# Thermal activation narrowing of a pyrolytic laser deposit

A laser spot of radius $w$ heats a substrate under a precursor gas, and a thermally activated surface reaction grows a deposit of radius $b$. For a Gaussian beam on a half-space,

$$
b = w\sqrt{\frac{2k_BT_p^2}{E\,\Delta T_0}}\qquad\text{when}\qquad \frac{k_BT_p^2}{E\,\Delta T_0}\ll 1 .
$$

Here $E$ is the activation energy, $T_p$ the peak surface temperature and $\Delta T_0$ the peak temperature rise. The derivation finds the surface temperature, inserts it into the Arrhenius law, and shows that the growth profile tends to a Gaussian of this radius.

## Premises and conventions

1. The substrate fills the half-space $z>0$. Its thermal conductivity $\kappa$ is constant, and its temperature far from the beam is $T_b>0$.
2. The light is absorbed at the surface $z=0$. The absorbed power per area is $q(r)=q_0e^{-r^2/w^2}$, so $w$ is the $1/e$ radius of the intensity.
3. The temperature is steady, and no heat leaves through the surface into the gas.
4. The growth rate depends on position through the local surface temperature $T(r)$ alone: $G(r)=A\,e^{-E/k_BT(r)}$, with uniform $A$ and $E>0$. This includes a uniform precursor pressure along the surface.
5. The deposit is thin enough to leave the absorption and the heat flow unchanged. This is the meaning of "initial" profile: after a short time $t$ at steady temperature the thickness is $G(r)\,t$, so thickness and rate have the same shape.

The deposit radius $b$ is also a $1/e$ radius: the rate at $r=b$ is $1/e$ of the rate at the centre. The total absorbed power is

$$
P=\int_0^\infty q_0e^{-r^2/w^2}\,2\pi r\,dr=\pi w^2q_0 .
$$

## Step 1: surface temperature

**Point source.** Let a power $dP$ enter at one point of the surface. At distance $s$ from that point the temperature rise is

$$
d(\Delta T)=\frac{dP}{2\pi\kappa s}.
$$

This function satisfies the three requirements on the solution:

- $1/s$ obeys Laplace's equation away from the source, and it vanishes at infinity.
- The heat flux is radial, so at the surface it runs along the surface and none crosses it.
- The flux through a hemisphere of radius $s$ is $2\pi s^2\cdot\kappa\cdot dP/(2\pi\kappa s^2)=dP$.

**Superposition.** The heat equation is linear because $\kappa$ is constant, so the contributions of all surface elements add. Place polar coordinates $(s,\varphi)$ at the observation point, which lies at distance $r$ from the beam axis. A source element then lies at a squared distance $r^2+s^2+2rs\cos\varphi$ from the axis and has area $s\,ds\,d\varphi$. The factor $s$ cancels the $1/s$ of the point source:

$$
\Delta T(r)=\frac{q_0}{2\pi\kappa}\int_0^{2\pi}d\varphi\int_0^\infty ds\;e^{-(r^2+s^2+2rs\cos\varphi)/w^2}.
$$

**Integral over $s$.** The direction $\varphi+\pi$ with distance $s$ is the direction $\varphi$ with distance $-s$. The integral can therefore run over $0\le\varphi<\pi$ and over all real $s$. Completing the square gives

$$
r^2+s^2+2rs\cos\varphi=(s+r\cos\varphi)^2+r^2\sin^2\varphi ,
$$

and the Gaussian integral over $s$ equals $\sqrt{\pi}\,w$. Hence

$$
\Delta T(r)=\frac{q_0w}{2\sqrt{\pi}\,\kappa}\int_0^\pi e^{-r^2\sin^2\varphi/w^2}\,d\varphi .
$$

**Result.** Define

$$
x=\frac{r^2}{2w^2},\qquad g(x)=\frac1\pi\int_0^\pi e^{-2x\sin^2\varphi}\,d\varphi=e^{-x}I_0(x),
$$

where $I_0$ is the modified Bessel function of order zero. The last equality follows from $2\sin^2\varphi=1-\cos2\varphi$ and the integral representation of $I_0$. Since $g(0)=1$,

$$
\Delta T(r)=\Delta T_0\,g(x),\qquad \Delta T_0=\frac{\sqrt{\pi}\,q_0w}{2\kappa}=\frac{P}{2\sqrt{\pi}\,\kappa w},\qquad T_p=T_b+\Delta T_0 .
$$

The integrand of $g$ falls with $x$ for every $\varphi$ with $\sin\varphi\neq0$. So $g$ decreases steadily from 1 towards 0, and the surface temperature decreases steadily from $T_p$ towards $T_b$.

**Behaviour near the centre.** Expand the exponential in the integral for $g$. The averages of $\sin^2\varphi$ and $\sin^4\varphi$ over $0\le\varphi\le\pi$ are $1/2$ and $3/8$, so

$$
g(x)=1-2x\cdot\tfrac12+\tfrac{(2x)^2}{2}\cdot\tfrac38+O(x^3)=1-x+\tfrac34x^2+O(x^3).
$$

The leading fall of the temperature is therefore $\Delta T_0\,r^2/(2w^2)$. A temperature profile that copied the beam, $\Delta T_0e^{-r^2/w^2}$, would fall twice as fast near the centre. Heat conduction flattens the top, and this is the source of the factor 2 under the root in $b$.

## Step 2: growth rate relative to the centre

Let $G_p$ be the rate at $r=0$. The prefactor $A$ cancels in the ratio:

$$
\ln\frac{G(r)}{G_p}=-\frac{E}{k_B}\left(\frac1T-\frac1{T_p}\right)=-\frac{E}{k_B}\,\frac{T_p-T}{T\,T_p}.
$$

Write $u=1-g(x)$, so that $T=T_p-\Delta T_0\,u$. Introduce the two dimensionless numbers

$$
\varepsilon=\frac{k_BT_p^2}{E\,\Delta T_0},\qquad \tau=\frac{\Delta T_0}{T_p}.
$$

Because $T_b>0$, $\tau$ lies between 0 and 1. Substitution gives, with no approximation beyond the premises,

$$
\ln\frac{G}{G_p}=-\frac1\varepsilon\,\frac{u}{1-\tau u}.
$$

The small parameter of the problem is $\varepsilon$. It can be written as $\varepsilon=(k_BT_p/E)/\tau$, which is larger than $k_BT_p/E$. A high activation energy, $E\gg k_BT_p$, is thus necessary for $\varepsilon\ll1$ but not sufficient: the temperature rise must also be large compared with $k_BT_p^2/E$. If $\Delta T_0$ tends to zero at fixed $E$ and $T_b$, then $\varepsilon$ grows without bound, $G/G_p$ tends to 1 at every radius, and no spot forms.

## Step 3: the Gaussian limit

Measure the radius in units of the proposed deposit radius:

$$
b=w\sqrt{2\varepsilon},\qquad \rho=\frac rb,\qquad x=\frac{r^2}{2w^2}=\varepsilon\rho^2 .
$$

At fixed $\rho$ the variable $x$ is small when $\varepsilon$ is small, so the expansion of $g$ applies:

$$
u=\varepsilon\rho^2-\tfrac34\varepsilon^2\rho^4+O(\varepsilon^3),\qquad
\frac1{1-\tau u}=1+\tau\varepsilon\rho^2+O(\varepsilon^2).
$$

Multiplying the two and dividing by $-\varepsilon$ gives

$$
\ln\frac{G}{G_p}=-\rho^2+\varepsilon\left(\tfrac34-\tau\right)\rho^4+O(\varepsilon^2).
$$

As $\varepsilon\to0$ at fixed $\tau$,

$$
\frac{G(r)}{G_p}\;\to\;e^{-\rho^2}=e^{-r^2/b^2},\qquad b=w\sqrt{\frac{2k_BT_p^2}{E\,\Delta T_0}} .
$$

This is the stated result.

**The limit holds over the whole surface.** Choose any tolerance $\delta>0$ and a radius $\rho_1$ with $e^{-\rho_1^2}<\delta/2$. For $\rho\le\rho_1$ the remainder terms are bounded by a constant times $\varepsilon$, so the two profiles differ by less than $\delta/2$ once $\varepsilon$ is small enough. For $\rho>\rho_1$ both profiles decrease with $\rho$ and stay below their values at $\rho_1$, which are both less than $\delta$. The difference is then less than $\delta$ everywhere, measured in units of the peak rate.

**First correction to the radius.** Let $\rho_e$ be the radius at which $\ln(G/G_p)=-1$. The expansion gives $\rho_e^2=1+\varepsilon(3/4-\tau)+O(\varepsilon^2)$. The $1/e$ radius of the full profile is therefore

$$
b_e=b\left[1+\varepsilon\left(\tfrac38-\tfrac\tau2\right)+O(\varepsilon^2)\right].
$$

Two effects compete here. Away from the centre the temperature falls less than the leading parabola $\Delta T_0\,r^2/(2w^2)$, which widens the deposit (the term $3/8$). The Arrhenius exponent steepens as the surface gets colder, which narrows it (the term $-\tau/2$). They cancel to this order at $\Delta T_0=\tfrac34T_p$.

## Consequences

**Other definitions of the beam radius.** If the beam is specified by its $1/e^2$ intensity radius $W$, then $W=\sqrt2\,w$ and the same deposit radius reads $b=W\sqrt{\varepsilon}$. The ratio $b/w=\sqrt{2\varepsilon}$ keeps its form if beam and deposit are both measured at the same fraction of their peaks, because both profiles are Gaussians in the limit.

**Minimum of $b$ at fixed beam radius.** Keep $w$, $E$ and $T_b$ fixed and vary the power. Then

$$
\varepsilon=\frac{k_B}{E}\,\frac{(T_b+\Delta T_0)^2}{\Delta T_0},\qquad
\frac{d\varepsilon}{d\Delta T_0}=\frac{k_B}{E}\left(1-\frac{T_b^2}{\Delta T_0^2}\right).
$$

The derivative is negative for $\Delta T_0<T_b$ and positive for $\Delta T_0>T_b$. The leading-order radius $b$ has its minimum at $\Delta T_0=T_b$, that is at $T_p=2T_b$:

$$
b_{\min}=w\sqrt{\frac{8k_BT_b}{E}} .
$$

Beyond this point more power increases the leading-order radius $b$, because the factor $T_p^2$ grows faster than $\Delta T_0$.

## Numerical illustration: silicon spots from silane

Silane decomposes on the hot surface by the overall reaction $\mathrm{SiH_4\to Si+2H_2}$ and leaves a silicon spot. The substrate is a model insulator with an assumed constant conductivity of 1.5 W/(m K). The growth rate has an assumed activation energy of 1.8 eV. The numbers below are results of this model.

The substrate is held at $T_b$ = 500 K. The beam has $w$ = 10 µm, and the absorbed power is 32 mW.

1. Peak rise: $\Delta T_0=P/(2\sqrt\pi\,\kappa w)$ = 602 K.
2. Peak temperature: $T_p=T_b+\Delta T_0$ = 1102 K.
3. Dimensionless numbers: $\varepsilon$ = 0.0966 and $\tau$ = 0.546.
4. Deposit radius: $b=w\sqrt{2\varepsilon}$ = 4.39 µm, which is 0.439 of the beam radius.

Solving $\ln(G/G_p)=-1$ numerically with the full temperature profile gives a $1/e$ radius of 4.44 µm. The formula with the first correction gives 4.44 µm.

The table compares the full Arrhenius profile with the Gaussian at four radii.

| $r/b$ | $r$ (µm) | $T$ (K) | $G/G_p$, full profile | $e^{-r^2/b^2}$ |
|---|---|---|---|---|
| 1/2 | 2.20 | 1088 | 0.780 | 0.779 |
| 1 | 4.39 | 1048 | 0.376 | 0.368 |
| 3/2 | 6.59 | 990 | 0.118 | 0.105 |
| 2 | 8.79 | 924 | 0.0263 | 0.0183 |

At each of these radii the full profile lies above the Gaussian, by less than one fiftieth of the peak rate. The sign agrees with the first correction, since $\tau<3/4$ here.

The full growth profile and its Gaussian limit are compared with the beam intensity and the temperature rise, each relative to its value at the centre, for $w$ = 10 µm, $P$ = 32 mW, $T_b$ = 500 K, $\kappa$ = 1.5 W/(m K) and $E$ = 1.8 eV. The temperature rise is broader than the beam, yet the full growth rate falls to $1/e$ already at 4.44 µm, where the beam intensity is still 0.82 of its peak. The Gaussian limit follows the full growth profile closely and lies slightly below it in the flank.

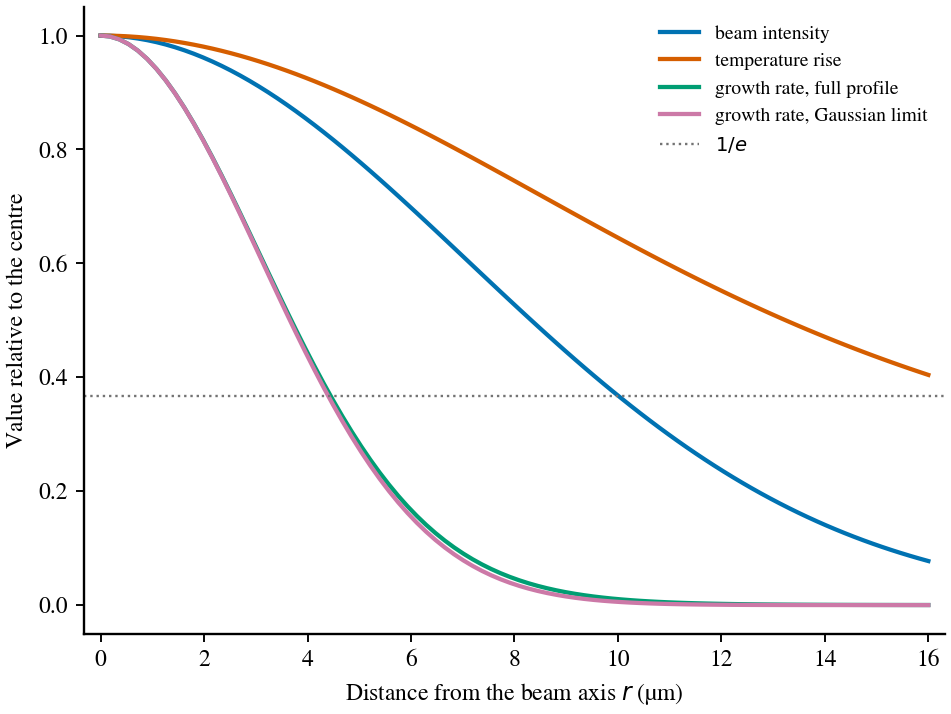

The rise $\Delta T_0$ exceeds $T_b$, so this spot is past the minimum of $b$, and more power would increase $b$. The minimum at the same $w$, $E$ and $T_b$ is $b_{\min}$ = 4.38 µm.